# Margin comments on the resistance of a gate-edge groove

**The passage under comment.** "With electron density proportional to $1-t_c/t$ for barrier thickness $t$, a wide groove of depth $d$ and length $w$ adds

$$\Delta R=\frac{r_0 w}{W}\,\frac{t_c\,d}{(t-t_c)(t-d-t_c)} ,$$

where $r_0$ is the sheet resistance of a very thick barrier, $W$ the gate width, and the mobility is constant."

**Conventions.** The barrier is AlGaN on GaN, with a two-dimensional electron gas at the interface. The length $w$ is measured along the current and $W$ across it. The groove has a flat floor, runs along the whole gate width, and leaves a thickness $s=t-d$ with $s>t_c$. The elementary charge is $q>0$, and $\varepsilon$ is the permittivity of the barrier.

## Comment 1, at "proportional to $1-t_c/t$"

**Problem.** The interface carries a fixed positive polarisation charge $\sigma$ per area. The surface pins the barrier's conduction-band edge at $q\phi$ above the Fermi level. Derive the electron density $n(t)$ and identify $t_c$.

**Solution.** Four premises are used:

- the barrier holds no charge of its own;
- the field vanishes deep in the GaN;
- the GaN band edge at the interface lies at the Fermi level;
- no current flows, so the Fermi level is flat.

Gauss's law across the interface gives a barrier field $F$ directed towards the surface:

$$\varepsilon F=\sigma-qn .$$

An electron's energy rises along the field. Starting from the GaN edge, the band edge steps up by the offset $\Delta E_c$ and then climbs by $qFt$ to the pinned surface value:

$$\Delta E_c+qFt=q\phi .$$

Write $V_b=\phi-\Delta E_c/q$ and take $V_b>0$. Then $F=V_b/t$, and

$$n(t)=\frac{\sigma}{q}-\frac{\varepsilon V_b}{qt}=n_0\left(1-\frac{t_c}{t}\right),\qquad n_0=\frac{\sigma}{q},\qquad t_c=\frac{\varepsilon V_b}{\sigma}.$$

The voltage $V_b$ across the barrier is fixed, so a thinner barrier has a stronger field. By Gauss's law a stronger field leaves fewer electrons to offset $\sigma$. At $t=t_c$ the density reaches zero.

Using the same law under the groove adds two premises: the groove floor is pinned at the same $\phi$, and thinning leaves $\sigma$ unchanged.

## Comment 2, at "the sheet resistance of a very thick barrier"

**Problem.** Express the sheet resistance $r(t)$ through $r_0$. By what factor would $\Delta R$ be wrong if the sheet resistance of the ungrooved access region were inserted for $r_0$?

**Solution.** With constant mobility $\mu$, the sheet resistance is $r=1/(q\mu n)$. The density tends to $n_0$ as $t\to\infty$, so

$$r_0=\frac{1}{q\mu n_0},\qquad r(t)=r_0\,\frac{t}{t-t_c}.$$

The ungrooved region has sheet resistance $r(t)$, which exceeds $r_0$. Inserting it for $r_0$ would multiply $\Delta R$ by $t/(t-t_c)$. If $r(t)$ is the known quantity, substitute $r_0=r(t)(t-t_c)/t$ to obtain the equivalent form

$$\Delta R=\frac{r(t)\,w}{W}\,\frac{t_c\,d}{t\,(t-d-t_c)} .$$

## Comment 3, at "adds"

**Problem.** Obtain $\Delta R$ from the resistances of the access region before and after the groove forms.

**Solution.** Let the access region have length $L>w$. Current crosses the ungrooved and grooved parts in series, and each part has its flat-barrier density. Before and after,

$$R_{\text{before}}=\frac{r(t)L}{W},\qquad R_{\text{after}}=\frac{r(t)(L-w)+r(s)w}{W}.$$

The groove replaces a strip that already had resistance, so the added part is a difference:

$$\Delta R=\frac{w}{W}\,[r(t-d)-r(t)]
=\frac{r_0w}{W}\left[\frac{t-d}{t-d-t_c}-\frac{t}{t-t_c}\right].$$

To combine the fractions, put $D=t-t_c$. The numerator over the common denominator $D(D-d)$ is

$$(t-d)D-t(D-d)=d\,(t-D)=t_c\,d .$$

This gives the stated result,

$$\Delta R=\frac{r_0 w}{W}\,\frac{t_c\,d}{(t-t_c)(t-d-t_c)} .$$

The factor $t_c$ has a direct meaning. If $t_c$ were zero, the density would not depend on thickness and the groove would add nothing.

## Comment 4, at "wide"

**Problem.** Near a groove edge the density differs from its flat value $n(s)$. Find the length over which this difference decays, and estimate how it changes the effective length of the groove.

**Solution.** Let $x$ run from one edge into the groove and $z$ from the channel up to the groove floor, so $0<z<s$. Take the permittivity as uniform and isotropic, and the current as small enough for the channel to be an equipotential. Write the potential as the flat-barrier profile plus a deviation $u$. Both faces have fixed potentials, so $u=0$ at $z=0$ and at $z=s$. Laplace's equation then gives, for the part that decays away from this edge,

$$u=\sum_{k\ge1}A_k\sin\frac{k\pi z}{s}\;e^{-k\pi x/s}.$$

The change in channel density is proportional to $\partial u/\partial z$ at $z=0$. Its slowest term decays over

$$\lambda=\frac{s}{\pi}.$$

For an estimate, let the $k=1$ term carry the whole excess, and let the density at both edges equal $n(t)$. At the gate side this is an assumption about the gate bias. Outside the groove the density keeps its flat value. In each half of the groove, count the nearer edge:

$$n(x)=n(s)+[n(t)-n(s)]\,e^{-x/\lambda}.$$

The resistance of one half, relative to $r(s)/W$, is an effective length:

$$\int_0^{w/2}\frac{n(s)}{n(x)}\,dx=\frac w2-\lambda\ln\frac{n(t)}{n(s)+[n(t)-n(s)]e^{-w/2\lambda}} .$$

When $[n(t)-n(s)]e^{-w/2\lambda}\ll n(s)$, the two edges together shorten the groove by

$$\delta=2\lambda\ln\frac{n(t)}{n(s)} .$$

In this estimate "wide" therefore means $w\gg\delta$ as well as $w\gg\lambda$. As $s\to t_c$ the density $n(s)$ tends to zero and $\delta$ grows logarithmically, so a groove of fixed length eventually ceases to be wide.

## Comment 5, at "with electron density proportional to"

**Problem.** Comment 1 placed the GaN band edge at the Fermi level. Replace this by one filled subband at zero temperature, with effective mass $m$ and a fixed bottom $E_0$ above the GaN edge at the interface. Does the form of $\Delta R$ survive?

**Solution.** A parabolic two-dimensional subband with spin degeneracy 2 has density of states $m/(\pi\hbar^2)$. The Fermi level lies $E_0+\pi\hbar^2n/m$ above the GaN edge, so the surface condition becomes

$$\Delta E_c-E_0-\frac{\pi\hbar^2n}{m}+qFt=q\phi .$$

Let $V_b$ now stand for $\phi-\Delta E_c/q+E_0/q$, and keep $t_c=\varepsilon V_b/\sigma$. With $\varepsilon F=\sigma-qn$,

$$\sigma-qn=\frac{\varepsilon}{t}\left(V_b+\frac{\pi\hbar^2n}{qm}\right)
\quad\Longrightarrow\quad
n=n_0\,\frac{t-t_c}{t+b},\qquad b=\frac{\pi\varepsilon\hbar^2}{q^2m}.$$

The sheet resistance is $r_0(t+b)/(t-t_c)$. The subtraction of Comment 3, with $t+b$ in place of $t$ in the numerators, gives

$$(t+b-d)D-(t+b)(D-d)=d\,(t_c+b),$$

$$\Delta R=\frac{r_0w}{W}\,\frac{(t_c+b)\,d}{(t-t_c)(t-d-t_c)} .$$

The dependence on $d$ is unchanged. At given $t_c$, the filled subband multiplies the added resistance by $1+b/t_c$.

## Comment 6, at "depth $d$"

**Problem.** Compare $\Delta R$ with its linear form for small $d$. Then find the depth at which $\Delta R$ reaches a budget $B$, and show what doubling the budget gains if the groove deepens at a constant rate.

**Solution.** Let $d_c=t-t_c$ be the depth at which the electron gas vanishes. The result becomes

$$\Delta R=K\,\frac{d}{d_c-d},\qquad K=\frac{r_0w}{W}\,\frac{t_c}{d_c}.$$

For $d\ll d_c$ this reduces to $\Delta R_{\text{lin}}=Kd/d_c$, and the ratio of the two is

$$\frac{\Delta R_{\text{lin}}}{\Delta R}=1-\frac{d}{d_c}.$$

Thus "shallow" in the linear sense compares $d$ with $t-t_c$, not with $t$. The relative sensitivity to depth is

$$\frac{d\ln\Delta R}{d\ln d}=\frac{d_c}{d_c-d}.$$

It starts at 1 and diverges as the remaining thickness approaches $t_c$.

Setting $\Delta R=B$ and solving for the depth gives

$$d_B=d_c\,\frac{B}{K+B}.$$

At a constant deepening rate, the time to reach the budget is proportional to $d_B$. Doubling the budget multiplies this time by

$$\frac{d_{2B}}{d_B}=\frac{2(K+B)}{K+2B},$$

which is less than 2 for every positive $B$ and tends to 1 when $B\gg K$. Once the budget is large compared with $K$, a more tolerant failure criterion buys little lifetime.

## Comment 7, the result at work

**Problem.** A model Al$_{0.2}$Ga$_{0.8}$N barrier is 30 nm thick. A groove 300 nm long forms at the edge of a gate 0.1 mm wide. Follow the added resistance as the remaining barrier approaches $t_c$, and find the depth that adds 1 Ω.

**Solution.** The material parameters are assumed, so the numbers belong to the model:

| Assumed parameter | Value |
|---|---|
| thick-barrier density $n_0$ | 10¹³ cm$^{-2}$ |
| relative permittivity | 9 |
| surface barrier $\phi$ | 1.5 V |
| band offset $\Delta E_c$ | 0.3 eV |
| mobility $\mu$ | 1500 cm$^2$/(V s) |
| effective mass $m$ | 0.2 electron masses |

**Constants of the result.** Comment 1 gives $V_b=$ 1.20 V and $t_c=$ 5.97 nm, so the electron gas vanishes at $d_c=$ 24.0 nm. Comment 2 gives $r_0=$ 416 Ω per square, while the ungrooved region has 519 Ω per square. The scale in Comment 6 is $K=$ 0.310 Ω.

**Approach to the critical thickness.** The last column is the linear form.

| $d$ (nm) | $t-d$ (nm) | $n$ under groove (cm$^{-2}$) | $\Delta R$ (Ω) | $\Delta R_{\text{lin}}$ (Ω) |
|---|---|---|---|---|
| 5 | 25 | 7.61 × 10¹² | 0.0815 | 0.0645 |
| 15 | 15 | 6.02 × 10¹² | 0.515 | 0.194 |
| 20 | 10 | 4.03 × 10¹² | 1.54 | 0.258 |
| 23 | 7 | 1.47 × 10¹² | 6.91 | 0.297 |

The step from 20 nm to 23 nm adds more resistance than the first 20 nm did. For comparison, an ungrooved access region 1000 nm long has a resistance of 5.19 Ω. The deepest groove in the table adds more than that, although it occupies 30 percent of the length.

**Depth for the budget.** An added 1 Ω is reached at $d_B=$ 18.3 nm. At a constant deepening rate, allowing twice that resistance multiplies the time to failure by 1.13.

Setting $\Delta R=B$ picks out the depth at which the curve of added resistance against $d$ meets the budget line, plotted here for $t=$ 30 nm, $w=$ 300 nm, $W=$ 0.1 mm and the assumed material parameters. The full result steepens with depth, so it crosses $2B$ only a little deeper than $B$. The linear form stays below both lines over the whole range shown.

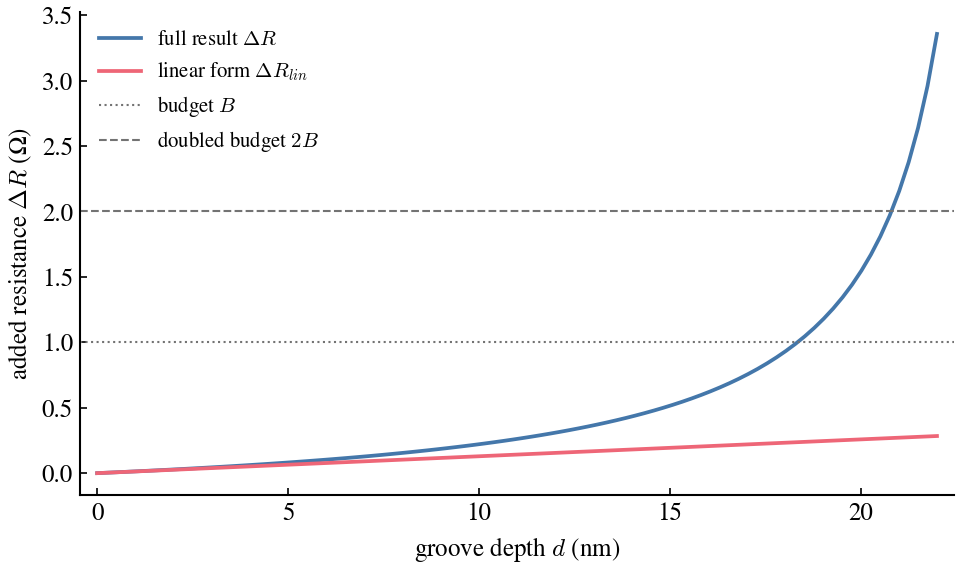

**Checks on the premises at the deepest groove.** The edge estimate of Comment 4 gives $\lambda=$ 2.23 nm and a shortening $\delta=$ 7.54 nm, to be compared with $w=$ 300 nm. The subband of Comment 5 gives $b=$ 0.595 nm, which multiplies $\Delta R$ by 1.10 at the same $t_c$.

**Sensitivity to $t_c$.** At $d=$ 23 nm the logarithmic slope of $\Delta R$ with depth is 23.3. Raising $t_c$ by 0.5 nm at fixed $r_0$ lifts the added resistance from 6.91 Ω to 14.8 Ω, more than double. Close to the critical thickness, the difference $t-d-t_c$ controls the result, and each of its three lengths must be known to within a small fraction of that difference.